# The stray-light ceiling of an atomic absorption calibration

## Premises and conventions

An atomic absorption spectrometer passes lamp light through a cloud of free atoms made from a solution and compares the detector signal with that of a blank. Here "signal" means optical power weighted by the throughput of the optics and the response of the detector. Transmittance is the ratio of sample signal to blank signal, and absorbance is its negative logarithm to base 10. The results hold under four premises.

1. The analyte absorbs the analytical line with a cross section $\sigma$ that is the same across the width of the line and independent of the light level.
2. The cloud is uniform across the beam and steady during a reading. Its number of absorbing atoms per unit beam area is proportional to the mass concentration $c$ of analyte in the solution. The blank contains no analyte.
3. A second component of the light, called unabsorbed or stray light, gives the same signal for the sample as for the blank.
4. The lamp is steady, the detector is linear, and the two signals add. Dark signal and emission from the cloud have been subtracted, and nothing in the sample but the analyte attenuates the beam.

## Problem 1. The true absorbance

The analytical line alone gives a signal $P_0$ with the blank. Find its transmittance $T$ through a cloud of length $L$ with number density $n(z)$, and show that its absorbance $A$ is proportional to $c$.

**Solution.** A slice of thickness $dz$ removes the fraction $\sigma n\,dz$ of the light that enters it. The signal $P$ carried by the line therefore obeys

$$\frac{dP}{dz}=-\sigma n(z)P .$$

Integration along the beam gives

$$T=\frac{P(L)}{P_0}=e^{-\sigma N},\qquad N=\int_0^L n(z)\,dz .$$

By premise 2, $N=bc$ with a constant $b$. Taking the logarithm yields

$$T=10^{-A},\qquad A=kc,\qquad k=\frac{\sigma b}{\ln 10}. \tag{1}$$

We call $A$ the true absorbance and $k$ the sensitivity. The true absorbance grows in proportion to concentration without bound.

## Problem 2. What the instrument reports

Let the unabsorbed signal be $sP_0$ with $s>0$, so that $s$ is measured against the absorbable incident light. Find the observed transmittance $t$ and the observed absorbance $A_{\mathrm{obs}}$. Compare them with $T$ and $A$.

**Solution.** The blank gives $P_0+sP_0$. The sample attenuates the first term and leaves the second unchanged, so it gives $TP_0+sP_0$. Their ratio is

$$t=\frac{T+s}{1+s}, \tag{2}$$

and $A_{\mathrm{obs}}=-\log_{10}t$ becomes

$$\boxed{A_{\mathrm{obs}}=\log_{10}\frac{1+s}{10^{-A}+s}} \tag{3}$$

At $A=0$ this gives $A_{\mathrm{obs}}=0$ for any $s$, so a correct zero does not show that stray light is absent. For $A>0$,

$$t-T=\frac{s(1-T)}{1+s}>0 ,$$

and the instrument reports less than the true absorbance. Since $P_0$ has cancelled, brightening both components by the same factor leaves the calibration curve unchanged.

Stray light can also be specified as a fraction $f$ of the total blank signal. The two conventions are related by

$$f=\frac{s}{1+s},\qquad s=\frac{f}{1-f},$$

and Eq. (2) then reads $t=(1-f)T+f$.

## Problem 3. Initial slope and ceiling

Find the slope and the curvature of $A_{\mathrm{obs}}$ as a function of $A$. Obtain the initial slope and the limit at high concentration.

**Solution.** Write Eq. (3) as $[\ln(1+s)-\ln(T+s)]/\ln 10$ and use $dT/dA=-T\ln 10$. Then

$$\frac{dA_{\mathrm{obs}}}{dA}=\frac{T}{T+s},\qquad \frac{d^2A_{\mathrm{obs}}}{dA^2}=-\frac{sT\ln 10}{(T+s)^2}. \tag{4}$$

The slope equals the share of the detected signal that belongs to the analytical line. It is positive and the second derivative is negative, so the curve rises and bends toward the concentration axis at every $A$.

At zero concentration $T=1$, and at high concentration $T\to0$. Equations (4) and (3) give, respectively,

$$\boxed{\left.\frac{dA_{\mathrm{obs}}}{dA}\right|_{A=0}=\frac{1}{1+s},\qquad A_{\max}=\lim_{A\to\infty}A_{\mathrm{obs}}=\log_{10}\frac{1+s}{s}} \tag{5}$$

Stray light thus lowers the response to dilute solutions from $k$ to $k/(1+s)$ and imposes a ceiling $A_{\max}=-\log_{10}f$. The ceiling does not contain $k$, so a longer absorption path or a more efficient atomizer cannot raise it.

Subtracting Eq. (3) from the ceiling gives the remaining gap,

$$A_{\max}-A_{\mathrm{obs}}=\log_{10}\left(1+\frac{T}{s}\right).$$

The gap is positive at every finite concentration. For $s<1$ the transmitted line and the stray light become equal at $A=\log_{10}(1/s)$. There the slope is $1/2$ and the reading lies $\log_{10}2$ below the ceiling.

## Problem 4. The linear range

Define the deficit $D$ as the fraction by which the reading falls below the initial tangent $A/(1+s)$. Find the true absorbance $A_\varepsilon$ at which $D$ reaches a tolerance $\varepsilon$, with $0<\varepsilon<1$.

**Solution.** By definition,

$$D(A)=1-\frac{(1+s)A_{\mathrm{obs}}}{A}. \tag{6}$$

The ratio $A_{\mathrm{obs}}/A$ is the slope of a chord from the origin. Because the curve is concave, this slope decreases as $A$ increases. It starts at $1/(1+s)$ and tends to zero, since $A_{\mathrm{obs}}$ is bounded. Hence $D$ rises monotonically from 0 toward 1, and $D(A_\varepsilon)=\varepsilon$ has a single root. We call $0\le A\le A_\varepsilon$ the linear range.

Evaluating Eq. (4) at $T=1$ gives the Taylor expansion

$$A_{\mathrm{obs}}=\frac{A}{1+s}-\frac{s\ln 10}{2(1+s)^2}A^2+O(A^3).$$

Insertion in Eq. (6) gives $D=sA\ln 10/[2(1+s)]+O(A^2)$. To leading order in $\varepsilon$ at fixed $s$,

$$A_\varepsilon\approx\frac{2\varepsilon(1+s)}{s\ln 10}. \tag{7}$$

For a finite tolerance, $A_\varepsilon$ is found by solving $D=\varepsilon$ numerically with Eq. (6).

## Problem 5. Undoing the curvature

Recover $A$ from a reading when $s$ is known. Then show how to determine $s$, either from the ceiling or from two standards of concentrations $c$ and $2c$.

**Solution.** Equation (2) gives $T=(1+s)t-s$, so

$$A=-\log_{10}\left[(1+s)10^{-A_{\mathrm{obs}}}-s\right]. \tag{8}$$

The bracket is positive when $A_{\mathrm{obs}}<A_{\max}$. A reading at or above the ceiling corresponds to no finite concentration. A reference standard of concentration $c_r$, whose reading Eq. (8) converts to $A_r$, fixes $k=A_r/c_r$. An unknown then has

$$c=c_r\frac{A}{A_r}. \tag{9}$$

If the ceiling is known, Eq. (5) gives $s=1/(10^{A_{\max}}-1)$.

For the two standards, Eq. (1) shows that doubling the concentration squares $T$. Their observed transmittances $t_1$ and $t_2$ therefore satisfy

$$1-t_1=\frac{1-T}{1+s},\qquad t_2-t_1^2=\frac{(T^2+s)(1+s)-(T+s)^2}{(1+s)^2}=\frac{s(1-T)^2}{(1+s)^2}.$$

Dividing the second relation by the square of the first eliminates $T$:

$$s=\frac{t_2-t_1^2}{(1-t_1)^2}.$$

This determination needs neither the sensitivity nor a reading near the ceiling.

## Problem 6. The uncertainty of a corrected result

Propagate two errors to first order. (a) The sample transmittance $t$ has a standard deviation $\sigma_t$, taken to be independent of $t$, while $s$ and $k$ are known. (b) The value of $s$ used to correct both sample and standard is too high by $\delta s$.

**Solution.** (a) Differentiating $A=-\log_{10}[(1+s)t-s]$ gives $\partial A/\partial t=-(1+s)/(T\ln 10)$. Since $c$ is proportional to $A$,

$$\frac{\sigma_c}{c}=(1+s)\,\sigma_t\,\frac{10^{A}}{A\ln 10}. \tag{10}$$

With $u=A\ln 10$, the last factor is $e^u/u$. Its derivative $e^u(u-1)/u^2$ changes from negative to positive at $u=1$. The relative uncertainty is therefore smallest at $A=1/\ln 10$, where it equals $e(1+s)\sigma_t$. The factor $e^u/u$ grows without bound as the reading approaches the ceiling, so the correction removes the curvature but amplifies noise there.

(b) At a fixed reading,

$$\frac{\partial A}{\partial s}=\frac{1-t}{T\ln 10}=\frac{10^{A}-1}{(1+s)\ln 10}.$$

By Eq. (9), the relative error of $c$ is that of $A$ minus that of $A_r$:

$$\frac{\delta c}{c}=\frac{g(A)-g(A_r)}{1+s}\,\delta s,\qquad g(A)=\frac{10^{A}-1}{A\ln 10}. \tag{11}$$

The function $g=(e^u-1)/u$ has a power series in $u$ with positive coefficients, so it increases with $A$. An overestimate of $s$ thus makes a sample stronger than the standard come out too high. The error vanishes when sample and standard have the same concentration.

## Problem 7. Nickel at 232.0 nm

A model spectrometer measures Ni on the line at 232.0 nm. A nearby lamp line, which the atoms do not absorb, reaches the detector with 20 percent of the blank signal of the analytical line. There is no other stray light. Find the initial slope, the ceiling and the linear range for a tolerance of 5.0 percent. Repeat for an assumed spectral filter that lowers $s$ to 0.02.

**Solution.** Here $s$ = 0.20. Equation (5) gives an initial slope of **0.833** and a ceiling of **0.778**. The unabsorbed line makes up 16.7 percent of the total blank signal, and the observed transmittance cannot fall below that value. Equations (3), (4) and (6) give the calibration curve:

| True absorbance $A$ | Reading $A_{\mathrm{obs}}$ | Slope $dA_{\mathrm{obs}}/dA$ | Deficit $D$ (percent) |
|---|---|---|---|
| 0.1 | 0.082 | 0.799 | 2.0 |
| 0.3 | 0.233 | 0.715 | 6.7 |
| 0.5 | 0.366 | 0.613 | 12.1 |
| 1.0 | 0.602 | 0.333 | 27.8 |
| 2.0 | 0.757 | 0.048 | 54.6 |
| 3.0 | 0.776 | 0.005 | 69.0 |

Between the last two rows the concentration rises by one half, while the reading rises by 0.019.

Solving Eq. (6) at the stated tolerance gives $A_\varepsilon$ = 0.232, which corresponds to a reading of 0.184. The leading-order estimate of Eq. (7) is larger, at 0.261.

With the filter, the initial slope becomes 0.980, the ceiling rises to 1.71, and the linear range extends to a true absorbance of 0.979.

How far does the reading follow the true absorbance before stray light takes over? The plot shows Eq. (3) without the filter ($s$ = 0.20) and with it ($s$ = 0.02): the unfiltered curve is already 5.0 percent below its initial tangent at $A_\varepsilon$ = 0.232 and then levels off toward its ceiling of 0.778. The filtered curve stays nearly straight over a wider range, but it too bends over, toward the higher ceiling of 1.71.

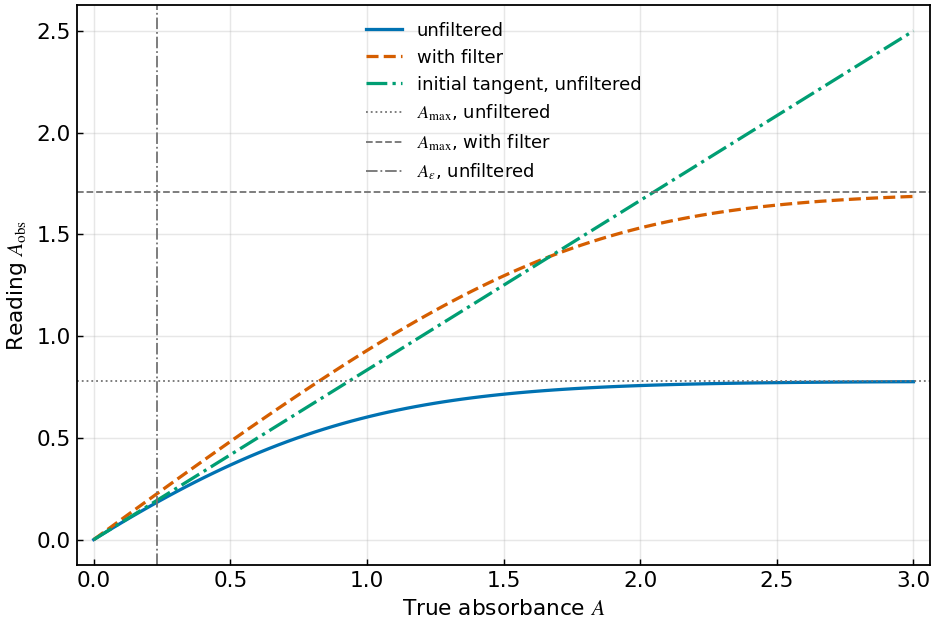

## Problem 8. Nickel on a wafer

The Ni on one face of a wafer of diameter $d$ = 300 mm is collected in a volume $V$ = 1.0 mL of solution, with complete recovery assumed. On the unfiltered spectrometer of Problem 7, take the reading of a standard of 5.0 µg/L to be 0.080 and that of the wafer solution to be 0.600. The mass of a Ni atom is $m$ = 58.69 amu.

Find the surface concentration, and compare it with the result of a straight line drawn through the blank and the standard. Evaluate the uncertainties for assumed values $\sigma_t$ = 0.001 and $\delta s$ = 0.01. Then repeat the comparison after diluting the solution by a factor of 5.

**Solution.** Equation (8) converts the readings to $A_r$ = 0.0979 and $A$ = 0.994. The sensitivity is $k$ = 0.0196 L/µg, and Eq. (9) gives $c$ = 50.7 µg/L. The solution holds $cV/m$ atoms, collected from an area $\pi d^2/4$, so the surface concentration is

$$N_s=\frac{4cV}{\pi d^2m}.$$

Its value is **7.37 × 10¹¹ atoms/cm²**. Equation (10) gives a relative standard deviation of 0.52 percent, and Eq. (11) gives a shift of 2.3 percent from the error in $s$.

The straight line multiplies $c_r$ by the ratio of the uncorrected readings. It gives 37.5 µg/L, or 5.44 × 10¹¹ atoms/cm², which is 26.1 percent too low. Because no reading exceeds $A_{\max}$, this line cannot report more than 48.6 µg/L, or 7.06 × 10¹¹ atoms/cm², however much Ni the wafer carries. The wafer of this problem already lies above that bound.

Dilution lowers the true absorbance to 0.199, inside the linear range, and the reading becomes 0.159. After multiplication by the dilution factor, the straight-line result is 2.3 percent too low. For the result corrected with Eq. (8), the relative standard deviation falls to 0.41 percent and the shift from the error in $s$ falls to 0.12 percent. For this sample, dilution by a factor of 5 reduces all three errors, while the ceiling stays at 0.778, the value fixed by the unabsorbed line.